**Lecturer:** A trench-filled avalanche-diode array at 3 V overvoltage gives these dark pulses, whole counts made up for this exercise:

| Avalanches in pulse, $k$ | 1 | 2 | 3 | 4 |
|---|---|---|---|---|
| Pulses, $n_k$ | 19421 | 551 | 26 | 2 |

No pulse is larger. Infer $L$, the mean number of avalanches that one avalanche starts directly, and the excess noise factor $F=\langle k^2\rangle/\langle k\rangle^2$.

Premises: pulses are independent, each grows from one seed, and $k$ counts its whole cluster. Each avalanche independently starts a Poisson number of others, with $0<L<1$, in an unlimited array where every new avalanche finds a fresh cell.

**Student:** Then $L$ is just the fraction of pulses above one avalanche.

**Lecturer:** No. A seed starts nothing with probability $e^{-L}$, so that fraction is $1-e^{-L}$. For the other sizes, let $G(s)=\langle s^k\rangle$. The seed contributes $s$, and each avalanche it starts heads an independent copy of the cluster:
$$G=s\,e^{L(G-1)}.$$
Lagrange inversion gives the Borel law
$$P_k=\frac1k[u^{k-1}]\,e^{Lk(u-1)}=\frac{e^{-Lk}(Lk)^{k-1}}{k!}.$$

**Student:** Four counts, one unknown. Which count do I trust?

**Lecturer:** All of them, through the likelihood. With $N=\sum n_k$ pulses and $K=\sum k\,n_k$ avalanches, its logarithm is, up to a constant,
$$-LK+(K-N)\ln L.$$
The derivative vanishes at
$$\hat L=1-\frac NK,$$
and the second derivative, $-(K-N)/L^2$, is negative, so this is the maximum. Here $N=$ 20000 and $K=$ 20609, so $\hat L=$ 0.0296.

The first three counts lie almost on the Borel curve, and the fourth, of only 2 pulses, lies somewhat above it. Plotted are the counts $n_k$ and the expected numbers $N P_k$ against $k$, with $N=$ 20000 and $L=\hat L=$ 0.0296 held fixed. Only whole $k$ have a meaning; between them the curve merely guides the eye.

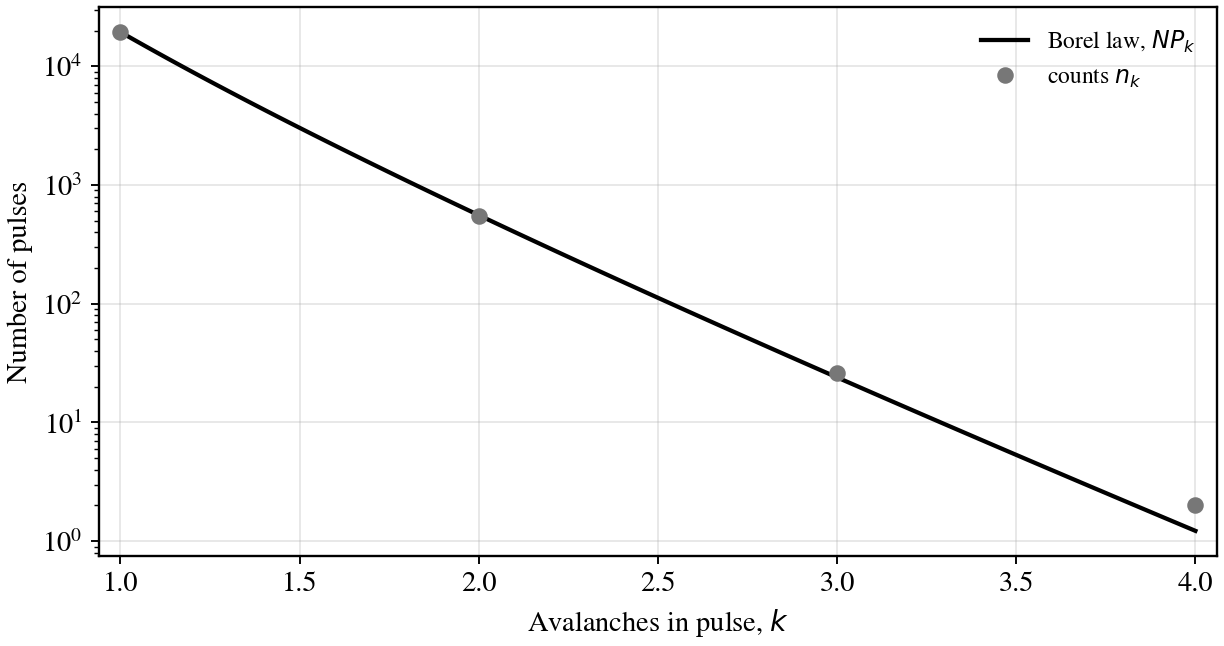

**Student:** And the error? You can't just take $\sqrt K$.

**Lecturer:** Right, because at fixed $N$ the seeds don't fluctuate; only the number $K-N$ of further avalanches does. Generation $j$ has mean size $L^j$, so the mean cluster size is $m=1/(1-L)$. The ratio $P_{k+1}/P_k$ tends to $Le^{1-L}<1$, so the variance $V$ is finite. A Poisson number of independent copies gives
$$V=LV+Lm^2\quad\Rightarrow\quad V=\frac{L}{(1-L)^3}.$$
The measured mean $K/N$ has variance $V/N$. Since $L=1-1/m$, $dL/dm=1/m^2=(1-L)^2$. To first order,
$$\sigma_L^2=(1-L)^4\frac VN=\frac{L(1-L)}N.$$
Evaluated at $\hat L$, $\sigma_L=$ 0.0012.

**Student:** Counting singles alone would be easier: $L=-\ln(n_1/N)$.

**Lecturer:** It gives 0.0294, but the binomial variance of $n_1/N$ carries through to $(e^L-1)/N$. Since $e^L-1>L>L(1-L)$, its first-order error is larger.

**Student:** What if 20 doubles were misread as singles? I'll assume that number.

**Lecturer:** Then $K$ is too low by $\delta K=$ 20, and $\hat L$ must rise, to first order, by
$$\delta L=\frac{N}{K^2}\,\delta K,$$
which is 0.0009. If the misread fraction and $K/N$ stay fixed, more pulses leave this shift unchanged, while $\sigma_L$ falls as $1/\sqrt N$.

**Student:** And the noise factor?

**Lecturer:** From the moments,
$$F=1+\frac V{m^2}=\frac1{1-L},\qquad \sigma_F=\frac{\sigma_L}{(1-L)^2}.$$
Without misreading, the answers are $L=$ 0.0296 ± 0.0012 and $F=$ 1.0305 ± 0.0013. The counts were made up around $L=$ 0.03, which lies within one standard error of the inferred value.